1. Free energy and conventions

I want the perpendicular field at which the normal state of a superconducting film becomes unstable, first from a single basis function and then from the full linearised Ginzburg-Landau (GL) equation. The film fills 0 < z < d and has no lateral edges. I use SI units and write the applied field as B = μ₀H > 0, directed along z. The pairs have charge −2e, with e > 0, and mass m. The flux quantum is Φ₀ = πħ/e = 2.068 × 10⁻¹⁵ T m².

My premise is the GL free energy, measured from the normal state in the same applied field:

G = ∫film [ a|ψ|² + (b/2)|ψ|⁴ + |Πψ|²/(2m) ] dV + ∫space |∇×A − Bẑ|²/(2μ₀) dV.   (1)

Here Π = −iħ∇ + 2eA. The material is uniform and isotropic, the temperature is below Tc so that a < 0, and b > 0. There is no surface term, and I treat ψ as a mean field that minimises G.

In zero field the minimum lies at |ψ|² = |a|/b, with free-energy density −a²/(2b). I define the thermodynamic critical field Bc = μ₀Hc by Bc²/(2μ₀) = a²/(2b). For real uniform ψ the supercurrent density is −(4e²|ψ|²/m)A, which fixes the penetration depth λ. The coherence length ξ is the length at which the gradient term matches |a|. Thus

ξ² = ħ²/(2m|a|),   λ² = mb/(4μ₀e²|a|),   κ = λ/ξ.   (2)

Multiplying the two lengths gives ξλ = ħ√(b/μ₀)/(2√2 e|a|), and therefore

Bc = |a|√(μ₀/b) = Φ₀/(2√2 π ξλ).   (3)

2. The linear problem

I expand (1) about the normal state, ψ = 0 and A = (0, Bx, 0). A change δA of the vector potential enters at second order through the field term, which cannot be negative. Its coupling to ψ is of order δA|ψ|², which is third order. Stability against small ψ is therefore decided by the quadratic form ∫ψ*(K − |a|)ψ dV, with K = Π²/(2m). The form has a zero mode when

Kψ = |a|ψ,   (4)

and this is the linearised GL equation. I define Bc2 = μ₀Hc2 as the field at which the lowest eigenvalue of K equals |a|, that is, as the limit of stability of the normal state.

With no surface term, varying G gives ∂ψ/∂z = 0 on both faces. The z dependence is then cos(pπz/d) with p = 0, 1, 2, …, and it adds ħ²π²p²/(2md²) to the eigenvalue. The lowest choice is p = 0, so the thickness drops out of Bc2.

For the small model I take ψ independent of y as well and introduce

X = x/ξ,   η = B/B₀,   B₀ = ħ/(2eξ²) = Φ₀/(2πξ²).

At this stage B₀ is just a unit of field. Dividing K by |a| gives

k = K/|a| = −d²/dX² + η²X²,   (5)

and the normal state is unstable if some function makes the mean value of k smaller than 1.

3. One basis function

I take a normalised Gaussian whose squared width, in units of ξ², is u:

g₀(X) = (πu)^(−1/4) exp(−X²/(2u)).

The mean of −d²/dX² in g₀ is 1/(2u) and the mean of X² is u/2. The whole model is then the single number

P = ⟨g₀|k|g₀⟩ = (η²u + 1/u)/2.   (6)

The gradient term favours a wide function and the field term a narrow one. At fixed u the model becomes unstable when P falls below 1. Solving P = 1 for the field gives the threshold η₁:

η₁² = (2u − 1)/u² = 1 − (1 − 1/u)²,   u ≥ 1/2.   (7)

For u < 1/2 the gradient term alone exceeds 1, and the function signals no instability at any field. The second form of (7) shows that the largest threshold is η₁ = 1, reached at u = 1. The best Gaussian thus has width ξ and becomes unstable at B = B₀.

I get the same answer by minimising at fixed field. Since

P − η = (ηu − 1)²/(2u),   (8)

the minimum is P = η, at u = 1/η, and it crosses 1 at η = 1. A mean value cannot lie below the lowest eigenvalue, so what I have proved so far is Bc2 ≥ B₀.

4. A second function as a check

To see whether the Gaussian can be improved, I apply k to it. With the normalised function

g₂(X) = (2X²/u − 1) g₀(X)/√2,

which is orthogonal to g₀, the result is

k g₀ = P g₀ + √2 Q g₂,   Q = (η²u − 1/u)/2.   (9)

So g₂ is the one function to which k couples g₀ directly. In g₂ the mean of −d²/dX² is 5/(2u) and the mean of X² is 5u/2. The two-function model is therefore the symmetric matrix M with

M₁₁ = P,   M₂₂ = 5P,   M₁₂ = M₂₁ = √2 Q.

Its eigenvalues are 3P ± √(4P² + 2Q²). Using P² − Q² = η², I find

det(M − η) = (P − η)(5P − η) − 2Q² = 3(P − η)².   (10)

This determinant is not negative, and the trace of M − η is 6P − 2η > 0 by (8). Both eigenvalues are consequently at least η, and the lower one equals η if and only if u = 1/η. At that width Q vanishes and M is diagonal, with entries η and 5η. By (9), g₀ is then an exact eigenfunction of k, and the second function does not mix in.

At any other width with u ≥ 1/2 the second function raises the threshold, because at η = η₁ one has P = 1 and det(M − 1) = −2(1 − 1/u)² < 0, so the lower eigenvalue is still below 1. The condition det(M − 1) = 0 reads 3P² − 6P + 1 + 2η² = 0. From (6) I substitute η² = 2P/u − 1/u² and obtain a quadratic in P. Both eigenvalues rise with η, because the matrix of X² is positive definite, so the lower eigenvalue is the last to reach 1 and belongs to the larger root. For u ≥ 1/2 the threshold η₂ follows from

P₂ = [3 − 2/u + √(6 − 12/u + 10/u²)]/3,   η₂² = 2P₂/u − 1/u².   (11)

Equations (7) and (11) give these thresholds, in units of B₀:

u = 3/4:   η₁ = 0.9428,   η₂ = 0.9988
u = 1:     η₁ = 1.0000,   η₂ = 1.0000
u = 2:     η₁ = 0.8660,   η₂ = 0.9714
u = 4:     η₁ = 0.6614,   η₂ = 0.8194

In each row with u ≠ 1 the second function raises the threshold and leaves it below 1. At u = 1 the two models coincide.

The plot below shows the thresholds η₁ from (7) and η₂ from (11) against the squared width u, starting at u = 1/2, where η₁ vanishes. Both curves reach their maximum, B = B₀, at u = 1. The second function makes the threshold much less sensitive to a poorly chosen width, but it does not raise that maximum.

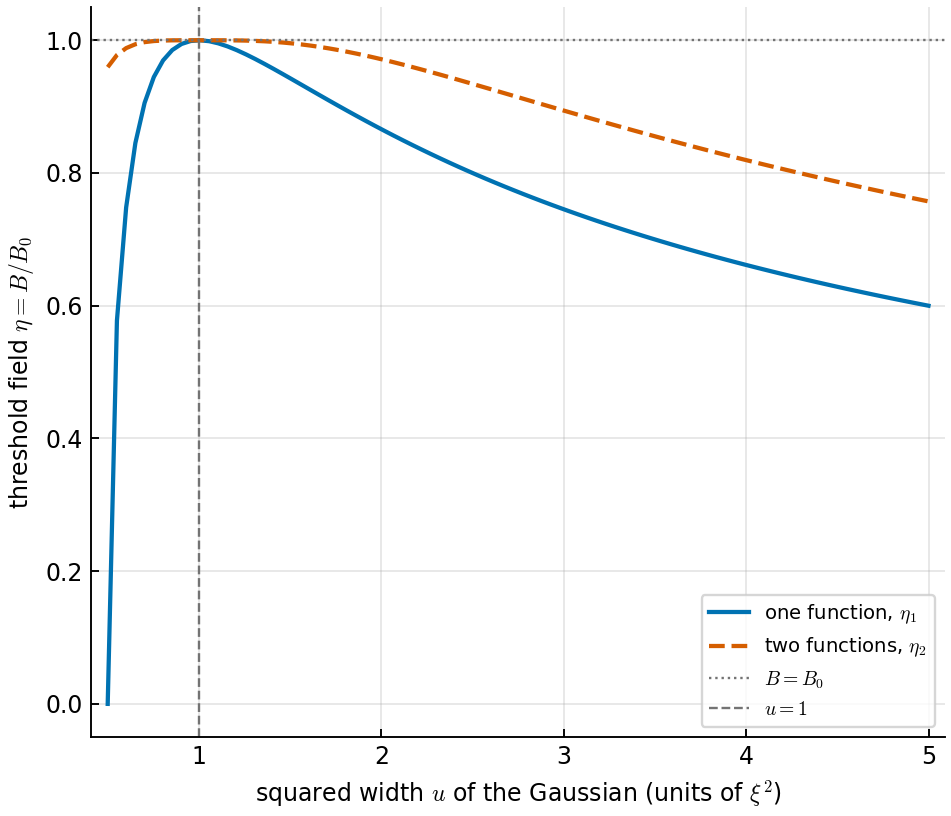

5. The general statement

It remains to exclude a lower eigenvalue outside my small basis, including functions that depend on y. I define the cyclotron frequency ωc = 2eB/m and the magnetic length ℓ by ℓ² = ħ/(2eB), so that η = ξ²/ℓ². In my gauge [Πx, Πy] = −2ieħB. The operator

D = (Πx − iΠy)/√(4eħB)

then obeys [D, D†] = 1, and the in-plane part of K becomes

(Πx² + Πy²)/(2m) = ħωc (D†D + 1/2).   (12)

This is the Landau problem for a charge of magnitude 2e. The commutator makes D†D a number operator, with eigenvalues n = 0, 1, 2, …. Since ħωc/(2|a|) = η, the spectrum in the film is

E(n, p)/|a| = (2n + 1)η + (pπξ/d)².   (13)

The mean of D†D is the squared norm of Dψ, so no function lies below ħωc/2, and the bound is attained when Dψ = 0. For ψ independent of y this condition is dψ/dx = −xψ/ℓ². Its solution exp(−x²/(2ℓ²)) is my g₀ at u = 1/η. The one-function model thus gives the lowest level exactly, and the entries η and 5η of the diagonal matrix M are the levels n = 0 and n = 2.

Setting ħωc/2 = |a| and using (3), I arrive at

Bc2 = m|a|/(eħ) = Φ₀/(2πξ²) = √2 κ Bc.   (14)

Hence Hc2 = √2 κ Hc, and Hc2 > Hc if and only if κ > 1/√2. By (2), κ² = m²b/(2μ₀e²ħ²) does not contain a. If a is proportional to T − Tc and b is constant, both fields are proportional to Tc − T, and their order is the same at every temperature at which these premises hold.

To interpret the inequality I evaluate the integrand of (1) in a region with uniform |ψ|² = |a|/b and no field or current inside. It is (B² − Bc²)/(2μ₀), which at B = Bc2 equals (2κ² − 1)a²/(2b). For κ > 1/√2 the normal state therefore becomes unstable at a field where full exclusion of flux still costs free energy. For κ < 1/√2 there is an interval Bc2 < B < Bc in which that density is negative while the normal state remains stable against small ψ.

6. How many modes become unstable together

I count the solutions of Dψ = 0 in a rectangular cell with sides Lx and Ly. A shift by Lx changes A by the gradient of BLx·y, so the periodic conditions must carry the matching gauge phase:

ψ(x, y + Ly) = ψ(x, y),   ψ(x + Lx, y) = exp(−iLx·y/ℓ²) ψ(x, y).   (15)

They are compatible when LxLy/ℓ² = 2πN with N an integer, and at each field I choose the cell accordingly. Because 2πℓ² = Φ₀/B, the number N = BLxLy/Φ₀ is the flux through the cell in flux quanta.

The first condition makes ψ a Fourier series in y. In each term Dψ = 0 forces the same Gaussian as before, with a displaced centre:

ψ = Σⱼ Cⱼ exp(−2πijy/Ly) exp(−(x − xⱼ)²/(2ℓ²)),   xⱼ = 2πjℓ²/Ly = jLx/N.   (16)

The sum runs over all integers j. The second condition requires the coefficients to repeat when j increases by N. This leaves N independent coefficients, so the degeneracy per unit area is

N/(LxLy) = B/Φ₀ = μ₀H/Φ₀.   (17)

The smallest cell has N = 1 and holds a single lowest mode. For a square of side L = √(2π) ℓ that mode is

ψ = C Σⱼ exp(−2πijy/L − π(x/L − j)²).   (18)

It vanishes at the centre x = y = L/2, where the terms j and 1 − j cancel. Its quadratic free energy is (η − 1)|a| ∫|ψ|² dV, so the one amplitude C becomes unstable at the field (14). At that field ℓ = ξ, the cell has area 2πξ², and the degeneracy per area is 1/(2πξ²).

7. Numbers for model films

I represent an aluminium film by a model film with assumed values of ξ and λ at the working temperature; the results belong to the model and are not measured properties of aluminium. For film I, I assume ξ = 500 nm and λ = 100 nm. For film III, I assume ξ = 100 nm and λ = 500 nm. The product ξλ is the same in both, so by (3) they share Bc = 4.65 mT. Film II has this product too and lies on the boundary κ = 1/√2, which requires ξ = 266 nm and λ = 188 nm.

Equations (14), (17) and (18) give the critical field, the degeneracy per area at that field, and the side of the one-mode cell:

Film I:     κ = 0.200,   Bc2 = 1.32 mT,   Bc2/Φ₀ = 6.37 × 10⁷ cm⁻²,   L = 1250 nm
Film II:    κ = 0.707,   Bc2 = 4.65 mT,   Bc2/Φ₀ = 2.25 × 10⁸ cm⁻²,   L = 667 nm
Film III:   κ = 5,   Bc2 = 32.9 mT,   Bc2/Φ₀ = 1.59 × 10⁹ cm⁻²,   L = 251 nm

At equal condensation energy, Bc2 lies below Bc in film I, equals it in film II and exceeds it in film III. With the convention that m is twice the electron mass, film III has |a| = 1.90 × 10⁻⁶ eV, and solving ħωc/2 = |a| for the field returns 32.9 mT.

Finally I compare the small models with (14) for film III. With the width frozen at u = 2, one function gives 28.5 mT and two functions give 32.0 mT. A model with threshold η₁ or η₂ places the crossing with Bc at κ = 1/(√2 η₁) or κ = 1/(√2 η₂), here 0.816 and 0.728, both above 1/√2. With u = 1, the single Gaussian gives 32.9 mT and puts the crossing at κ = 1/√2 = 0.707, in exact agreement with the general result.